# Migdal's theorem for the electron–phonon vertex

## Statement

Let $\Lambda$ be the lowest vertex correction divided by the bare vertex, $\lambda$ the electron–phonon coupling constant, $\Omega$ the phonon energy and $E_F$ the Fermi energy. The electron enters with Matsubara energy $\omega$ and takes up the energy $\nu>0$ and the momentum $\hbar q$, with $0<q<2k_F$. All Matsubara energies contain the factor $\hbar$. With $A(x)=\arctan(x/\Omega)$, to leading order in $\Omega/E_F$,

$$\Lambda=\frac{\lambda\,\Omega}{\hbar v_Fq}\Big\{\arctan\frac{\hbar v_Fq}{\nu}\,\big[A(\omega+\nu)-A(\omega)\big]+i\,\operatorname{artanh}\frac{q}{2k_F}\,\big[A(\omega+\nu)+A(\omega)\big]\Big\}.\tag{1}$$

The limit $\Omega/E_F\to0$ is taken at fixed $\omega/\Omega$ and $\nu/\Omega$, and either at fixed $q/k_F$ or at fixed $\hbar v_Fq/\nu$.

- **Large momentum transfer.** For $q=k_F$, where $\hbar v_Fk_F=2E_F$, the correction obeys $|\Lambda|\le\pi^2\lambda\Omega/(4E_F)$.
- **Small momentum transfer.** For $q\to0$ at fixed $\nu$, $\Lambda\to\lambda(\Omega/\nu)[A(\omega+\nu)-A(\omega)]$. This tends to $\lambda$ when $\omega$ and $\nu$ are then small against $\Omega$.

## Model and conventions

The temperature is zero. The electrons of mass $m$ have $\xi_p=E_F(p^2/k_F^2-1)$ with $v_F=\hbar k_F/m$, and $G(p,\omega)=1/(i\omega-\xi_p)$. An Einstein phonon couples with a momentum-independent matrix element $g$, and its line contributes twice $g^2\Omega/[(\omega-\omega')^2+\Omega^2]$. The sign convention is that the self-energy is the integral of this line times $G$, with $G^{-1}=i\omega-\xi-\Sigma$ for the dressed propagator. The density of states per spin is $N_0=mk_F/(2\pi^2\hbar^2)$, and $\lambda$ is defined by $N_0g^2=\lambda\Omega/2$. Then

$$\Lambda=\frac{\lambda\Omega^2}{2\pi N_0}\int_{-\infty}^{\infty}\frac{P(\omega',\omega'+\nu)}{(\omega-\omega')^2+\Omega^2}\,d\omega',\qquad P(\omega_1,\omega_2)=\int\!\frac{d^3p}{(2\pi)^3}\,G(\mathbf p,\omega_1)\,G(\mathbf p+\mathbf q,\omega_2).\tag{2}$$

Define $\kappa_j$ by $\kappa_j^2=k_F^2(1+i\omega_j/E_F)$ with $\operatorname{Im}\kappa_j>0$, and $K=\kappa_1+\kappa_2$. Logarithms take their principal value.

## Derivation A: spherical waves in real space

The propagator solves $(\hbar^2/m)(\nabla^2+\kappa^2)G=2\delta(\mathbf r)$, and the decaying solution is

$$G(r,\omega)=-\frac{m}{2\pi\hbar^2}\,\frac{e^{i\kappa r}}{r}.$$

The momentum integral in (2) is the Fourier transform of a product of two such waves:

$$P=\Big(\frac{m}{2\pi\hbar^2}\Big)^2\int d^3r\,\frac{e^{iKr}}{r^2}\,e^{-i\mathbf q\cdot\mathbf r}=\frac{m^2}{\pi\hbar^4q}\,\Theta,\qquad\Theta=\int_0^\infty\frac{\sin qr}{r}\,e^{iKr}\,dr.$$

Differentiation gives $d\Theta/dq=\frac i2\big[\frac1{K+q}+\frac1{K-q}\big]$, and $\Theta=0$ at $q=0$. Hence

$$\Theta=\frac i2\ln\frac{K+q}{K-q}.$$

Since $m^2/(\pi\hbar^4q)=2\pi N_0/(\hbar v_Fq)$, equation (2) becomes

$$\Lambda=\frac{\lambda\Omega}{\hbar v_Fq}\int_{-\infty}^{\infty}\frac{\Omega\,\Theta}{(\omega-\omega')^2+\Omega^2}\,d\omega'.\tag{3}$$

The energy axis has three parts.

1. **$-\nu<\omega'<0$.** The two energies have opposite signs. Here $\kappa_1=-k_F\sqrt{1+i\omega_1/E_F}$ and $\kappa_2=k_F\sqrt{1+i\omega_2/E_F}$. The terms $\pm k_F$ cancel, which leaves $K\to i\nu/(\hbar v_F)$ and $\Theta\to\arctan(\hbar v_Fq/\nu)$. The Lorentzian integrates to $A(\omega+\nu)-A(\omega)$.
2. **$\omega'>0$.** Here $K\to2k_F$ and $\Theta\to i\operatorname{artanh}(q/2k_F)$. The weight is $\pi/2+A(\omega)$.
3. **$\omega'<-\nu$.** Here $K\to-2k_F$ and $\Theta\to-i\operatorname{artanh}(q/2k_F)$. The weight is $\pi/2-A(\omega+\nu)$.

In parts 2 and 3, $\operatorname{Re}\sqrt{1+ix}\ge1$ gives $|K|\ge2k_F$. Therefore $|\Theta|\le\operatorname{artanh}(q/2k_F)$ at every $\omega'$ in these two parts, and dominated convergence permits the limit under the integral. In part 1 the limit of $\Theta$ is uniform in $\omega'$, because $|\omega_1|$ and $|\omega_2|$ stay below $\nu$. The sum of the three parts is (1).

## Derivation B: contour integration in momentum space

With the angle between $\mathbf p$ and $\mathbf q$ integrated out,

$$P=\frac{m^2}{2\pi^2\hbar^4q}\int_0^\infty\frac{p\,L(p)}{\kappa_1^2-p^2}\,dp,\qquad L(p)=\ln\frac{\kappa_2^2-(p-q)^2}{\kappa_2^2-(p+q)^2}.$$

Factorising the argument gives $L(p)=U(p)-U(-p)$ with

$$U(p)=\ln\frac{p+\kappa_2-q}{p+\kappa_2+q}.$$

For $\operatorname{Im}p\ge0$ the argument of this logarithm has a positive imaginary part, so $U$ is analytic in the upper half-plane. The integrand $pL/(\kappa_1^2-p^2)$ is even. Extending it to the whole axis and substituting $p\to-p$ in the second term yields

$$\int_0^\infty\frac{pL}{\kappa_1^2-p^2}\,dp=\int_{-\infty}^\infty\frac{pU}{\kappa_1^2-p^2}\,dp=2\pi i\Big[-\frac{U(\kappa_1)}2\Big]=-\pi i\,U(\kappa_1).$$

The arc at infinity vanishes because $U\to-2q/p$, and the enclosed pole is $p=\kappa_1$. Thus

$$P=\frac{i\,m^2}{2\pi\hbar^4q}\,\ln\frac{K+q}{K-q}.$$

Let $s_j=\operatorname{sgn}\omega_j$. For $|\omega_j|\ll E_F$, $\kappa_j=s_jk_F+i|\omega_j|/(\hbar v_F)$ to first order in $\omega_j/E_F$. For $\nu>0$ the leading value of $P$ is then

$$P=\frac{2\pi N_0}{\hbar v_Fq}\Big[\frac{s_2-s_1}2\arctan\frac{\hbar v_Fq}\nu+i\,\frac{s_1+s_2}2\operatorname{artanh}\frac q{2k_F}\Big].$$

Energies $|\omega'|>\sqrt{\Omega E_F}$ carry a Lorentzian weight of order $\sqrt{\Omega/E_F}$. There $s_1=s_2$ and $|K|\ge2k_F$, so the logarithm is bounded and this part drops out in the limit.

The remaining integral is

$$S(a)=\int_{-\infty}^\infty\frac{\Omega\operatorname{sgn}(\omega'+a)}{(\omega-\omega')^2+\Omega^2}\,d\omega'.$$

Half its derivative with respect to $a$ is $\Omega/[(\omega+a)^2+\Omega^2]$, and it vanishes at $a=-\omega$, so $S(a)/2=A(\omega+a)$. Inserting $S(0)$ for $s_1$ and $S(\nu)$ for $s_2$ in (2) gives (1).

## Consequences

**Bound.** Because $|A|<\pi/2$, the two square brackets in (1) have absolute values that add up to less than $\pi$. Hence

$$|\Lambda|\le\frac{\pi\lambda\Omega}{\hbar v_Fq}\max\Big[\frac\pi2,\ \operatorname{artanh}\frac q{2k_F}\Big].$$

At $q=k_F$ the first entry is the larger one, which gives the bound in the statement.

**Mass dependence.** Let the force constant $M\Omega^2/\hbar^2=\eta E_Fk_F^2$ be independent of the ion mass $M$. Then $\Omega/E_F=\sqrt{2\eta\,m/M}$. With $g^2\propto1/(M\Omega)$, $\lambda\propto1/(M\Omega^2)$ does not depend on $M$. At fixed $\omega/\Omega$ and $\nu/\Omega$, the correction at $q=k_F$ therefore scales as $\lambda\sqrt{m/M}$.

**Where the real part reaches order $\lambda$.** Since $A'\le1/\Omega$, the real part of (1) is at most $\lambda\arctan(x)/x$ with $x=\hbar v_Fq/\nu$. It is also at most $\pi\lambda\Omega/\nu$. A real part of order $\lambda$ thus requires that $\hbar v_Fq$ is not large against $\nu$, and that $\nu$ is not large against $\Omega$.

**Phase space.** For scattering between points of the Fermi sphere, $q=2k_F\sin(\theta/2)$. The fraction of the solid angle with $\hbar v_Fq<\nu$ is $\sin^2(\theta/2)=(\nu/4E_F)^2$. Averaged over the sphere, the real part of (1) is at most $\pi\lambda\Omega[A(\omega+\nu)-A(\omega)]/(4E_F)$. The imaginary part averages to $\lambda\Omega\,[A(\omega+\nu)+A(\omega)]\ln2/(2E_F)$. Both averages are of order $\lambda\Omega/E_F$, with the small-$q$ region included.

## Numbers for a model of Pb

The Debye temperature of fcc Pb is 105 K (compiled value, Wikipedia), which corresponds to 9.05 meV. The model takes this as the Einstein energy $\Omega$. It assumes $E_F=$ 9.5 eV, $\lambda=$ 1.5 and the free-electron mass. The external energies are $\omega=0$ and $\nu=\Omega$.

| Quantity | Value |
|---|---|
| $\Omega/E_F$ | 9.52 × 10⁻⁴ |
| $\sqrt{m/M}$ for $M=$ 207.2 amu | 0.00163 |
| $\eta$ | 0.171 |
| $\lvert\Lambda\rvert$ at $q=k_F$ from (1) | 9.33 × 10⁻⁴ |
| $\lvert\Lambda\rvert$ at $q=k_F$ from (3), integrated numerically | 9.36 × 10⁻⁴ |
| Upper bound at $q=k_F$ | 0.00353 |
| $\Lambda$ for $q\to0$ | 1.18 |
| Solid-angle fraction with $\hbar v_Fq<\nu$ | 5.67 × 10⁻⁸ |

These corrections belong to the model, since they depend on the assumed $E_F$ and $\lambda$.

The real part of $\Lambda$ stays close to its $q\to0$ value of 1.18 while $\hbar v_Fq$ is small against $\nu$, and falls as $1/q$ once $\hbar v_Fq$ is large against $\nu$. The plot shows the real and imaginary parts of (1) against $q/k_F$ for $\omega=0$ and $\nu=\Omega$, with $\Omega/E_F=$ 9.52 × 10⁻⁴ and $\lambda=$ 1.5 held fixed. The imaginary part is small over the whole range shown, and the two parts become comparable only when $q$ is of order $k_F$.

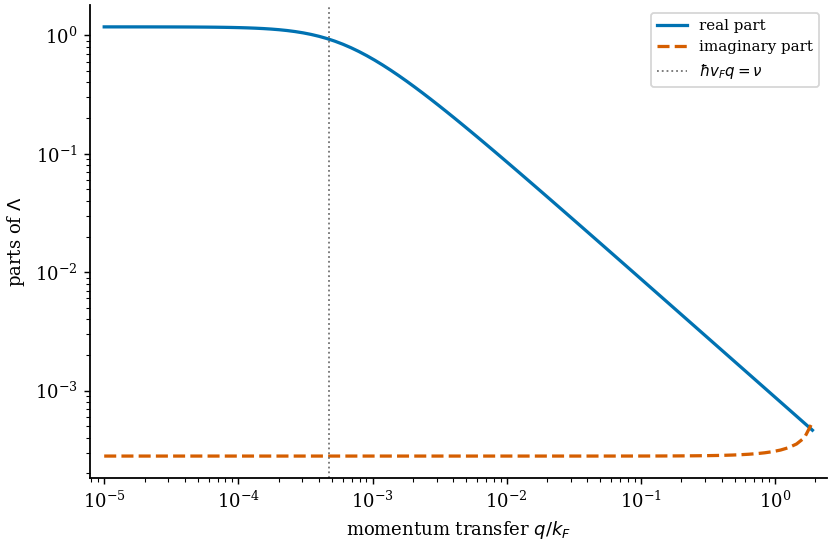

## What each route assumes

Both routes assume zero temperature, bare propagators, a parabolic band, one Einstein mode and a momentum-independent coupling.

**Route A** uses the coupling's independence of momentum as locality: both electron lines join the same two points, so their spherical waves multiply. It needs the closed form of $G(r,\omega)$, and it takes the low-energy limit by dominated convergence.

**Route B** uses the same independence to keep the phonon line out of the angular integral. It uses the parabolic form at all momenta to continue the integrand into the upper half-plane, and it takes the low-energy limit by cutting off the Lorentzian tail.